# Phosphorus yield of neutron transmutation doping: limits and scaling

> Capture of thermal neutrons in silicon-30, followed by beta decay of silicon-31, dopes a float-zone crystal with phosphorus. For small burnup
> $$N_P = N_{Si}\,f_{30}\,\sigma_{30}\,\Phi .$$

The comments below take up the phrases and symbols of this statement and apply it to a target. The target is n-type detector silicon of 500 Ω cm.

**Symbols and model.** $N_{Si}$ is the number of silicon atoms per volume, $f_A$ the atomic fraction of silicon-$A$, $\sigma_A$ its capture cross section, $\sigma_P$ that of phosphorus-31, and $\Phi$ the thermal fluence. The crystal is a model silicon with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $N_{Si}$ | 5 × 10²² cm⁻³ |
| $f_{29}$, $f_{30}$ | 0.047, 0.031 |
| $\sigma_{28}$, $\sigma_{29}$ | 1.7 × 10⁻²⁵ cm², 1.2 × 10⁻²⁵ cm² |
| $\sigma_{30}$, $\sigma_P$ | 1.1 × 10⁻²⁵ cm², 1.7 × 10⁻²⁵ cm² |
| half-life of silicon-31 | 9400 s |
| electron, hole mobility | 1400, 450 cm² V⁻¹ s⁻¹ |
| intrinsic carrier density $n_i$ | 10¹⁰ cm⁻³ |

The remaining fraction is $f_{28}=1-f_{29}-f_{30}$. Every number that rests on the table belongs to the model.

## 1. On the product: what dimensions settle, and what they leave open

Write $N_{30}=N_{Si}f_{30}$. The quantities $N_P$, $N_{30}$, $\sigma_{30}$ and $\Phi$ contain one dimension, length, so they form three independent groups:

$$\frac{N_P}{N_{30}},\qquad x=\sigma_{30}\Phi,\qquad N_{30}\,\sigma_{30}^{3/2}.$$

Dimensional analysis therefore does not yield the product formula. A physical premise removes the third group: all nuclei see the same fluence and capture independently. Doubling their density then doubles the yield, and $N_P=N_{30}F(x)$.

A second premise fixes $F$. If each surviving nucleus captures with probability $dx$ in the step $dx$, and the phosphorus formed stays, then $dF=(1-F)\,dx$ with $F(0)=0$. Hence

$$F(x)=1-e^{-x}=x-\frac{x^2}{2}+\dots$$

The linear law is the limit $x\ll1$. For $x\gg1$ the yield saturates at $N_{30}$. The two limiting lines $F=x$ and $F=1$ meet at $x=1$, which is a fluence of 9.09 × 10²⁴ cm⁻².

## 2. On the factor before Φ: the unit of the yield

The yield coefficient is

$$Y=\frac{N_P}{\Phi}=N_{Si}f_{30}\sigma_{30}.$$

Its value is 1.70 × 10⁻⁴ phosphorus atoms per cm³ for each neutron per cm². The unit reduces to cm⁻¹, because $Y$ is the macroscopic cross section for capture in silicon-30. Its inverse, 58.7 m, is the mean path of a neutron before such a capture if no other process removes it.

## 3. On "thermal": which fluence is meant

Let the cross section follow the $1/v$ law, $\sigma(v)=\sigma_{30}v_0/v$, with the reference speed $v_0=$ 2200 m/s. For a neutron density $n$ with any speed distribution, the capture rate per nucleus is

$$\int \sigma(v)\,v\,n(v)\,dv=\sigma_{30}v_0n .$$

The speed has cancelled. The product formula thus holds with the conventional fluence $\Phi=v_0\int n\,dt$, and this is the convention used here.

The true fluence is $\Phi_t=\bar v\int n\,dt$. For a Maxwell distribution at temperature $T$ and neutron mass $m_n$, the mean speed is $\bar v=\sqrt{8k_BT/(\pi m_n)}$, so

$$\frac{\Phi}{\Phi_t}=\frac{v_0}{\bar v}=\sqrt{\frac{T_*}{T}},\qquad T_*=\frac{\pi m_nv_0^2}{8k_B}.$$

The two fluences agree at $T_*=$ 231 K. Near this temperature the ratio is $1-(T-T_*)/(2T_*)$ to first order. In a hotter spectrum, fewer phosphorus atoms form per true neutron. At 320 K the ratio is 0.849. Inserting the true fluence into the formula without this factor overstates the doping by 17.8 %.

## 4. On the target: from resistivity to fluence

Assume that every phosphorus atom is an ionised donor, that no other centre supplies charge, and that electrons carry the current. With mobility $\mu_n$ and elementary charge $q$,

$$\rho=\frac{1}{q\mu_nY\Phi},\qquad \Phi=\frac{1}{q\mu_nY\rho}.$$

At fixed mobility the product $\rho\Phi$ is constant, so a relative fluence error of $+\epsilon$ changes the resistivity by $-\epsilon$ to first order. The setting gives:

- phosphorus density: 8.92 × 10¹² cm⁻³
- fluence: 5.23 × 10¹⁶ cm⁻²
- burnup $x=\sigma_{30}\Phi$: 5.75 × 10⁻⁹

The fluence also sets the bias that depletes a detector. For uniform doping, a one-sided abrupt junction and the depletion approximation, integrating Poisson's equation over a thickness $w$ gives the total potential drop

$$V=\frac{qY\Phi w^2}{2\varepsilon_r\varepsilon_0}=\frac{w^2}{2\varepsilon_r\varepsilon_0\mu_n\rho}.$$

With $\varepsilon_r=$ 11.7 at 300 K (compiled value, Ioffe Institute) and $w=$ 0.3 mm, the drop is 621 V. It grows linearly with fluence and quadratically with thickness.

## 5. On "small burnup": the first correction has three parts

The term $-x/2$ from comment 1 is incomplete at its own order. Phosphorus can itself capture a neutron and be lost, while capture in silicon-29 makes new silicon-30. Let $b$ and $p$ be the numbers of silicon-30 and phosphorus-31 nuclei per initial silicon atom, and $a$ that of silicon-29. With prompt decay of silicon-31,

$$\frac{db}{d\Phi}=\sigma_{29}a-\sigma_{30}b,\qquad \frac{dp}{d\Phi}=\sigma_{30}b-\sigma_Pp .$$

Differentiate the second equation and set $\Phi=0$, where $a=f_{29}$, $b=f_{30}$ and $p=0$:

$$p''(0)=\sigma_{30}\left(\sigma_{29}f_{29}-\sigma_{30}f_{30}\right)-\sigma_P\sigma_{30}f_{30}.$$

The Taylor series of $p$ then gives

$$N_P=Y\Phi\left[1+\frac{s\Phi}{2}+O(\Phi^2)\right],\qquad s=\frac{f_{29}}{f_{30}}\sigma_{29}-\sigma_{30}-\sigma_P .$$

The feed contributes 1.82 × 10⁻²⁵ cm² to $s$, and the sum is −9.81 × 10⁻²⁶ cm². At the target fluence the relative correction $s\Phi/2$ is −2.56 × 10⁻⁹.

Silicon-28 enters one order later, through three successive captures. Its contribution to the bracket is

$$\frac{f_{28}}{f_{30}}\,\frac{\sigma_{28}\sigma_{29}\Phi^2}{6}.$$

It matches $|s|\Phi/2$ in size at $\Phi=3|s|f_{30}/(f_{28}\sigma_{28}\sigma_{29})$, or 4.85 × 10²³ cm⁻². The correction by $s$ alone therefore requires a fluence far below this value.

## 6. On "f30": from depleted to enriched silicon

**Small $f_{30}$.** The bracket in comment 5 contains $1/f_{30}$, yet the yield stays finite. Multiply out and keep the leading term from each starting isotope, silicon-30 and silicon-29:

$$N_P\simeq N_{Si}\sigma_{30}\Phi\left(f_{30}+\frac{f_{29}\sigma_{29}\Phi}{2}\right).$$

This requires $\sigma\Phi\ll1$ for each cross section and $f_{28}\sigma_{28}\Phi\ll f_{29}$. The law is linear in fluence for large $f_{30}$ and quadratic for $f_{30}\to0$. The crossover lies at $f_{30}=f_{29}\sigma_{29}\Phi/2$. With $f_{29}$ and the target fluence held fixed, that is a fraction of 1.47 × 10⁻¹⁰.

**Pure silicon-30.** For $f_{30}=1$ the feed vanishes. A nucleus that captures at fluence $u$ must survive as phosphorus from $u$ to $\Phi$, so

$$p=\int_0^\Phi\sigma_{30}e^{-\sigma_{30}u}e^{-\sigma_P(\Phi-u)}du
=\frac{\sigma_{30}}{\sigma_P-\sigma_{30}}\left(e^{-\sigma_{30}\Phi}-e^{-\sigma_P\Phi}\right).$$

Its small-fluence form is $\sigma_{30}\Phi[1-(\sigma_{30}+\sigma_P)\Phi/2]$, in agreement with $s$ at $f_{29}=0$. For $\sigma_P>\sigma_{30}$ the large-fluence form is $\sigma_{30}e^{-\sigma_{30}\Phi}/(\sigma_P-\sigma_{30})$. The saturation of comment 1 is thus replaced by a maximum. Setting $dp/d\Phi=0$ gives

$$\Phi_m=\frac{\ln(\sigma_P/\sigma_{30})}{\sigma_P-\sigma_{30}},\qquad p_m=\left(\frac{\sigma_{30}}{\sigma_P}\right)^{\sigma_P/(\sigma_P-\sigma_{30})}.$$

In the model the maximum lies at 7.26 × 10²⁴ cm⁻², where a fraction 0.291 of the initial nuclei is phosphorus.

The linear law $\sigma_{30}\Phi$ and the saturating yield $1-e^{-\sigma_{30}\Phi}$ are compared with the full $p$ for pure silicon-30 as the fluence varies, at fixed $\sigma_{30}=$ 1.1 × 10⁻²⁵ cm² and $\sigma_P=$ 1.7 × 10⁻²⁵ cm². The three curves run together at small fluence and separate as $\sigma_{30}\Phi$ approaches 1. Beyond that, the linear law keeps rising and the second curve levels off, while the yield with phosphorus capture falls after its maximum at $\Phi_m$.

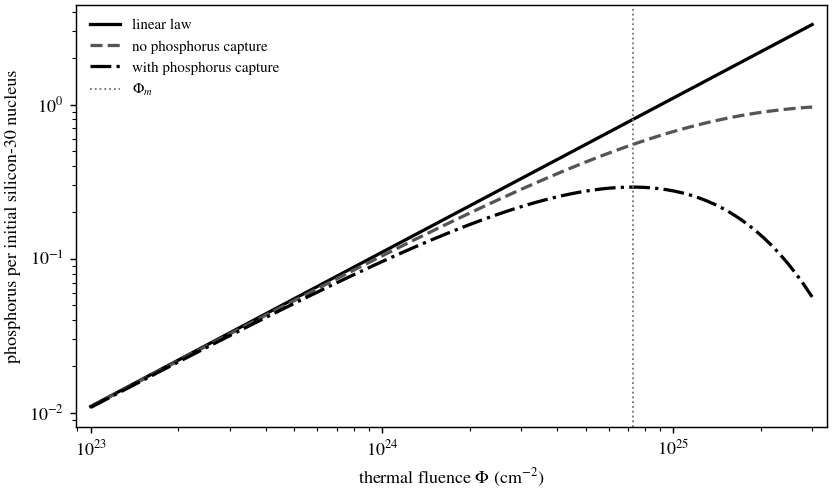

## 7. On "followed by beta decay": flux and time

The product formula contains fluence but no flux, because it counts phosphorus after all silicon-31 has decayed. Let the flux $\phi$ be constant for a time $t=\Phi/\phi$, let burnup be small, and let $\lambda=\ln2/t_{1/2}$. With $\tau=\lambda t$, averaging the decay probability over the moment of capture gives the fraction of the final phosphorus present at shutdown:

$$g(\tau)=\frac1\tau\int_0^\tau\left[1-e^{-(\tau-u)}\right]du=1-\frac{1-e^{-\tau}}{\tau}.$$

The limits follow from the exponential:

- Short irradiation, $\tau\ll1$: $g=\tau/2-\tau^2/6+\dots$
- Long irradiation, $\tau\gg1$: $g=1-1/\tau$ up to an exponentially small term.

Half of the phosphorus is present at $\tau=$ 1.59. At fixed fluence this defines a crossover flux $\lambda\Phi/\tau$, here 2.42 × 10¹² cm⁻² s⁻¹. Above it, most of the phosphorus forms after shutdown.

For a flux of 10¹³ cm⁻² s⁻¹ the irradiation lasts 5230 s, and $g$ is 0.170. After a further wait $t_w$ the undecayed fraction is $(1-g)e^{-\lambda t_w}$. To bring it down to $\eta_w$ with $\eta_w<1-g$ takes

$$t_w=\frac1\lambda\ln\frac{1-g}{\eta_w}.$$

For $\eta_w=$ 0.001 the wait is 9.11 × 10⁴ s. Its dependence on $\eta_w$ is logarithmic: each further factor of ten costs $\ln10/\lambda$, or 3.12 × 10⁴ s.

## 8. On the single symbol Φ: thickness of the crystal

One value of $\Phi$ for the whole crystal presumes weak attenuation. Take a slab of thickness $d$ in a normal beam of speed $v_0$, with absorption and no scattering. The absorption coefficient is

$$\Sigma=N_{Si}\left(f_{28}\sigma_{28}+f_{29}\sigma_{29}+f_{30}\sigma_{30}\right),$$

with an absorption length $1/\Sigma$ of 121 cm.

**One side.** The local fluence is $\Phi_0e^{-\Sigma z}$, and the front-to-back doping ratio is $e^{\Sigma d}=1+\Sigma d+\dots$

**Both sides.** Turn the slab after half the incident fluence. The local fluence becomes

$$\frac{\Phi_0}{2}\left[e^{-\Sigma z}+e^{-\Sigma(d-z)}\right]=\Phi_0e^{-\Sigma d/2}\cosh\left[\Sigma\left(z-\frac d2\right)\right].$$

The face-to-middle ratio is $\cosh(\Sigma d/2)=1+(\Sigma d)^2/8+\dots$ Turning cancels the linear term. For $\Sigma d\gg1$ the ratio grows as $e^{\Sigma d/2}/2$.

At $d=$ 10 cm the one-sided excess is 8.64 %, and the two-sided excess is 0.0859 %. If the larger doping may exceed the smaller by a fraction $\eta$, the permitted thicknesses are

$$d_1=\frac{\ln(1+\eta)}{\Sigma}\simeq\frac{\eta}{\Sigma},\qquad d_2=\frac{2\,\mathrm{arcosh}(1+\eta)}{\Sigma}\simeq\frac{\sqrt{8\eta}}{\Sigma}.$$

For $\eta=$ 0.01 they are 1.20 cm and 34.1 cm.

In both cases the mean fluence is $\Phi_0(1-e^{-\Sigma d})/(\Sigma d)$. To reach the target on average, the incident fluence must exceed the target fluence by the factor $\Sigma d/(1-e^{-\Sigma d})=1+\Sigma d/2+\dots$, which is 1.042 here.

## 9. On "N_P" as the doping: what the crystal held before

Let the starting crystal have a net donor density $N_0$, negative for p-type. Then $n=N_0+Y\Phi$ as long as $n\gg n_i$. The crossover fluence is $|N_0|/Y$: below it the starting dopants outweigh the phosphorus, above it the phosphorus dominates. A relative spread $\delta_0$ of $N_0$ leaves a relative spread $\delta_0|N_0|/n$ of the final electron density under uniform fluence.

Expressed in resistivities, with $\rho_0$ the starting value, the two types differ:

$$\frac{|N_0|}{n}=\frac{\rho}{\rho_0}\ \text{(n-type start)},\qquad \frac{|N_0|}{n}=\frac{\mu_n}{\mu_p}\frac{\rho}{\rho_0}\ \text{(p-type start)}.$$

The mobility ratio appears because holes carried the current at the start. For $\rho_0=$ 5000 Ω cm and $\delta_0=$ 0.2:

| Start | Fluence for the target (cm⁻²) | Final spread (%) |
|---|---|---|
| n-type | 4.71 × 10¹⁶ | 2 |
| p-type | 6.86 × 10¹⁶ | 6.22 |

**Without starting dopants** the law $\rho\propto1/\Phi$ must fail as $\Phi\to0$, since intrinsic carriers remain. Neutrality and $np=n_i^2$ give $n=N_P/2+\sqrt{N_P^2/4+n_i^2}$. The conductivity $q(\mu_nn+\mu_pn_i^2/n)$ has the limits

$$q\mu_nN_P\left[1+\left(1+\frac{\mu_p}{\mu_n}\right)\frac{n_i^2}{N_P^2}\right]\quad(N_P\gg n_i),$$

$$q\left[(\mu_n+\mu_p)n_i+\frac{(\mu_n-\mu_p)N_P}{2}\right]\quad(N_P\ll n_i).$$

The two terms under the root are equal at $N_P=2n_i$, a fluence of 1.17 × 10¹⁴ cm⁻². At the target the relative correction is 1.66 × 10⁻⁶.

## 10. On "N_P" as a density: how small a volume has a doping

If each silicon site becomes phosphorus independently with probability $P=N_P/N_{Si}$, a cube of edge $L$ holds a binomial number with mean $m=N_PL^3$ and variance $m(1-P)$. The relative standard deviation is $\sqrt{(1-P)/m}$, or $m^{-1/2}$ for $P\ll1$. A relative deviation $\eta$ belongs to the edge

$$L_\eta=\left(\eta^2N_P\right)^{-1/3}\propto\eta^{-2/3}\rho^{1/3}.$$

For $\eta=$ 0.01 at the target this is 10.4 µm. The mean number falls to one at an edge of 0.482 µm. A uniform fluence therefore fixes the mean density, while the spread in a given volume follows from counting.

## 11. The crossovers side by side

| Group | Limit behind $N_P=Y\Phi$ | Crossover | Value at the target |
|---|---|---|---|
| $\sigma_{30}\Phi$ | small | 1 | 5.75 × 10⁻⁹ |
| $\Sigma d$ | small | 1 | 0.0829 |
| $N_P/(2n_i)$, for $\rho\propto1/\Phi$ | large | 1 | 446 |
| $\lambda t$, at shutdown | large | 1.59 | 0.386 |

The last row concerns phosphorus counted at shutdown. A wait after irradiation removes that condition and leaves the yield $Y\Phi$ unchanged.